\section*{How does a liquid solvent enter a mean-field surface rate?}

\textbf{Question.} I am modelling a copper wiring film under water. A neutral solute $A$ adsorbs on one surface site and then reacts, and water competes for the same sites. I have adsorption and rate constants for the dry surface. Which of them change in the liquid, where does the solubility of $A$ belong, and what adsorption constant should I expect when I plot coverage against concentration?

\section*{Answer}

Write everything in terms of fugacities. The bulk liquid then fixes the fugacities, and the remaining solvent effects are excess free energies of surface states and blocked sites.

\subsection*{Premises and conventions}

\begin{enumerate}
\item All sites are equivalent. A site is empty ($*$), or holds one $A$ or one solvent molecule $W$. The fractions are $\theta_*$, $\theta_A$, $\theta_W$, and the rate $r$ is counted per site.
\item Occupants mix randomly. State $j$ has free energy $g_j$ on the dry surface and $g_j+w_j$ under the liquid, both independent of coverage. A negative $w_j$ means stabilisation. Define $\gamma_j=\exp(w_j/k_BT)$.
\item Adsorption of $A$ and $W$ is equilibrated. Adsorbed $A$ reacts slowly through a transition state (TS) on one site. The product leaves at once and there is no reverse reaction.
\item Transition-state theory holds: the complexes are in quasi-equilibrium with the reactants, the solvent is equilibrated around them, their motion along the reaction coordinate is classical and free at the barrier top, and none recross. They are too few to enter the site balance.
\item The solution is dilute and coexists with an ideal vapour.
\end{enumerate}

The fugacity $f_i$ is defined in any phase by $\mu_i=\mu_i^\circ+k_BT\ln(f_i/p^\circ)$, with $\mu_i^\circ$ the chemical potential of the ideal gas at pressure $p^\circ$.

\subsection*{Step 1: adsorption equilibrium}

By premises 1 and 2 the free energy per site is
\begin{equation}
G=\sum_{j=*,A,W}\theta_j\left(g_j+w_j+k_BT\ln\theta_j\right),\qquad \theta_*=1-\theta_A-\theta_W .
\end{equation}
Adsorbing one $A$ removes one empty site, so equilibrium requires $\mu_A=\partial G/\partial\theta_A$. The constants from differentiating $\theta\ln\theta$ cancel, leaving
\begin{equation}
\mu_A=g_A+w_A-g_*-w_*+k_BT\ln\frac{\theta_A}{\theta_*}.
\end{equation}
Insert the definition of fugacity and solve for the coverage ratio. The same steps apply to $W$:
\begin{equation}
\frac{\theta_i}{\theta_*}=K_i f_i\,\frac{\gamma_*}{\gamma_i},\qquad
K_i=\frac{1}{p^\circ}\exp\frac{\mu_i^\circ+g_*-g_i}{k_BT},\qquad i=A,W. \label{iso}
\end{equation}
Here $K_i$ is the dry-surface constant. The fractions sum to one, so
\begin{equation}
\theta_*=\frac{1}{1+K_A'f_A+K_W'f_W},\qquad K_i'=K_i\frac{\gamma_*}{\gamma_i}. \label{site}
\end{equation}

\subsection*{Step 2: the rate}

Consider complexes within a short length $\delta$ of the reaction coordinate at the barrier top, with effective mass $m$. Their motion along it contributes the partition function
\begin{equation}
q_\delta=\frac{\delta}{h}\int_{-\infty}^{\infty}e^{-p^2/2mk_BT}\,dp=\frac{\delta\sqrt{2\pi mk_BT}}{h}.
\end{equation}
Let $K_{TS}$ be the dry-surface constant for $A+*\rightleftharpoons TS$ with this motion left out. The argument of Step 1, applied to the complexes, gives their coverage
\begin{equation}
\theta_\delta=q_\delta K_{TS}f_A\theta_*\frac{\gamma_*}{\gamma_{TS}}.
\end{equation}
The forward flux is the density $\theta_\delta/\delta$ times the Maxwell average of the velocity $v$ over positive values:
\begin{equation}
r=\frac{\theta_\delta}{\delta}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{\theta_\delta}{\delta}\sqrt{\frac{k_BT}{2\pi m}}.
\end{equation}
Both $\delta$ and $m$ cancel:
\begin{equation}
r=\frac{k_BT}{h}K_{TS}\,f_A\,\theta_*\frac{\gamma_*}{\gamma_{TS}}. \label{rate}
\end{equation}
The factor $\gamma_*$ belongs here because the liquid also wets the empty site that the complex replaces. It drops out if $w_*$ is chosen as the zero of the excess energies.

\subsection*{Step 3: what the solvent does at fixed fugacity}

Combine (\ref{site}) and (\ref{rate}), and divide numerator and denominator by $\gamma_*$:
\begin{equation}
r=\frac{k_BT}{h}\,\frac{K_{TS}f_A\,e^{-w_{TS}/k_BT}}{e^{-w_*/k_BT}+K_Af_A\,e^{-w_A/k_BT}+K_Wf_W\,e^{-w_W/k_BT}}. \label{sym}
\end{equation}
Each term of the denominator, divided by the whole, is the coverage of its state. Differentiating $\ln r$ at fixed $T$, $f_A$ and $f_W$ therefore gives
\begin{equation}
k_BT\,d\ln r=-dw_{TS}+\theta_*\,dw_*+\theta_A\,dw_A+\theta_W\,dw_W. \label{sens}
\end{equation}
The solvent speeds up the reaction by stabilising the transition state, and slows it by stabilising the states that fill the surface. An equal shift of all four $w_j$ changes nothing, because the coverages sum to one.

Compare with a dry surface in vapour of $A$ alone at the same $f_A$, where $\theta_*=1/(1+K_Af_A)$:
\begin{equation}
\frac{r_{\mathrm{liq}}}{r_{\mathrm{dry}}}=\frac{\gamma_*}{\gamma_{TS}}\;\frac{1+K_Af_A}{1+K_A'f_A+K_W'f_W}. \label{ratio}
\end{equation}
If all $w_j$ are equal, what is left is site blocking by $W$.

\subsection*{Step 4: from fugacity to concentration}

By premise 5, $f_A=p_A=Hc_A$ (Henry's law), and $f_W=p_{W,\mathrm{sat}}$ (Raoult's law in the dilute limit). Let $w_A^{\mathrm{bulk}}$ be the free energy of moving one $A$ from ideal vapour into the liquid at equal concentration. Phase equilibrium gives $c_A^{\mathrm{vap}}=c_A\exp(w_A^{\mathrm{bulk}}/k_BT)$, and $p_A=RTc_A^{\mathrm{vap}}$, so
\begin{equation}
H=RT\exp\frac{w_A^{\mathrm{bulk}}}{k_BT}. \label{henry}
\end{equation}
This is where solubility enters. At fixed $c_A$, a change of $w_A^{\mathrm{bulk}}$ adds $(1-\theta_A)\,dw_A^{\mathrm{bulk}}$ to the right side of (\ref{sens}); at fixed $f_A$ it adds nothing.

The coverage becomes
\begin{equation}
\theta_A=\frac{K_A'Hc_A}{1+K_A'Hc_A+K_W'p_{W,\mathrm{sat}}}=\frac{K_{\mathrm{app}}c_A}{1+K_{\mathrm{app}}c_A},\qquad
K_{\mathrm{app}}=\frac{K_A'H}{1+K_W'p_{W,\mathrm{sat}}}. \label{kapp}
\end{equation}
A plot against concentration is thus still a Langmuir isotherm, with the competition hidden in its constant. For $K_W'p_{W,\mathrm{sat}}\gg1$,
\begin{equation}
K_{\mathrm{app}}\to\frac{K_A'H}{K_W'p_{W,\mathrm{sat}}}=\frac{K_AH}{K_Wp_{W,\mathrm{sat}}}\,\frac{\gamma_W}{\gamma_A}. \label{lim}
\end{equation}
The empty site has dropped out: this constant describes $A$ displacing $W$. With $\gamma_W=\gamma_A$ it reduces to dry-surface constants and bulk data. The limiting form exceeds the full $K_{\mathrm{app}}$ by the factor $1+1/(K_W'p_{W,\mathrm{sat}})$.

\subsection*{Numerical illustration: a model copper film under water}

Take $T=300\,\mathrm{K}$ and $c_A=1\,\mathrm{mol\,m^{-3}}$. All other inputs are assumed parameters of a model system:
\begin{itemize}
\item bulk: $H=50\,\mathrm{Pa\,m^3\,mol^{-1}}$ and $p_{W,\mathrm{sat}}=3500\,\mathrm{Pa}$;
\item dry surface: $K_A=0.02\,\mathrm{Pa^{-1}}$, $K_W=0.01\,\mathrm{Pa^{-1}}$, and a rate constant of adsorbed $A$, $k_0=(k_BT/h)K_{TS}/K_A=2\,\mathrm{s^{-1}}$;
\item excess free energies: $w_*=-0.10$, $w_A=-0.06$, $w_W=-0.08$ and $w_{TS}=-0.12\,\mathrm{eV}$.
\end{itemize}

The fugacity of $A$ is $Hc_A=50.0\,\mathrm{Pa}$, and (\ref{henry}) gives $w_A^{\mathrm{bulk}}=-0.101\,\mathrm{eV}$. The terms in the site balance are
\begin{equation}
K_A'Hc_A=0.213,\qquad K_W'p_{W,\mathrm{sat}}=16.1.
\end{equation}
Hence $\theta_*=0.0576$, $\theta_A=0.0123$ and $\theta_W=0.930$: water holds most of the sites.

On the dry surface at the same fugacity, $r_{\mathrm{dry}}=k_0K_Af_A/(1+K_Af_A)=1.00\,\mathrm{s^{-1}}$. The two factors of (\ref{ratio}) are
\begin{equation}
\frac{\gamma_*}{\gamma_{TS}}=2.17,\qquad \frac{1+K_Af_A}{1+K_A'f_A+K_W'f_W}=0.115.
\end{equation}
Their product is $0.250$, so $r_{\mathrm{liq}}=0.250\,\mathrm{s^{-1}}$. The liquid stabilises the transition state relative to an empty site, yet the reaction slows down because fewer sites are empty.

The rate under water is compared with the dry-surface rate at the same fugacity $f_A=Hc_A$ in the plot against $c_A$, with $T=300\,\mathrm{K}$ and all other inputs held at the values listed above. The liquid slows the reaction only below $c_A=7.7\,\mathrm{mol\,m^{-3}}$. Above this concentration the dry-surface rate levels off while the rate under water keeps rising, so the wet surface is the faster one.

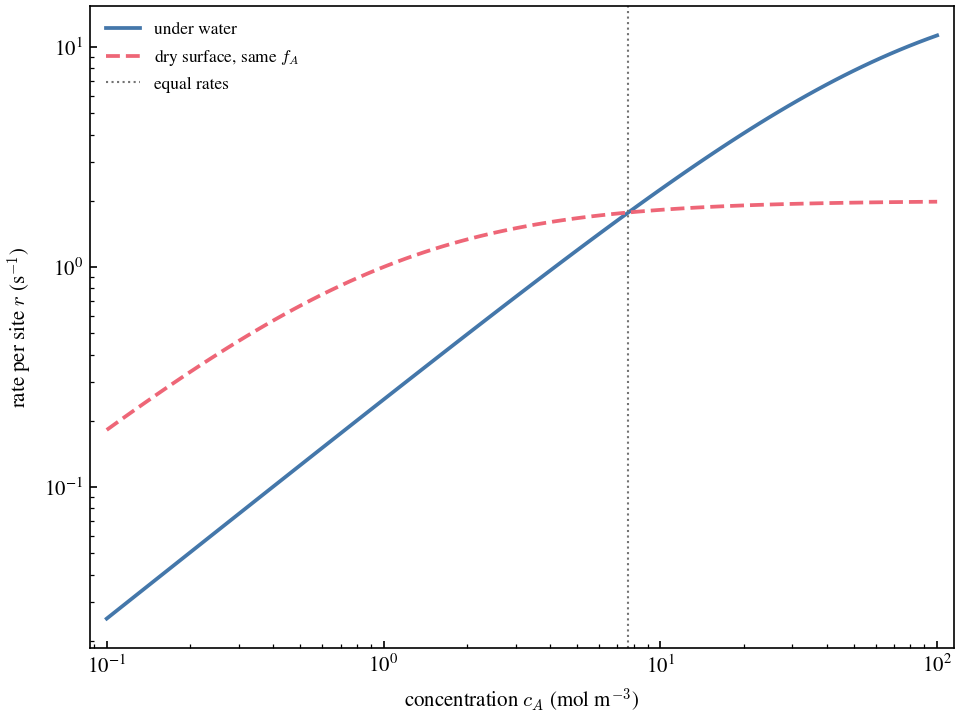

For your concentration plot, (\ref{kapp}) gives $K_{\mathrm{app}}=0.0124\,\mathrm{m^3\,mol^{-1}}$. The solvent-covered limit (\ref{lim}) gives $0.0132\,\mathrm{m^3\,mol^{-1}}$, larger by the factor $1.06$.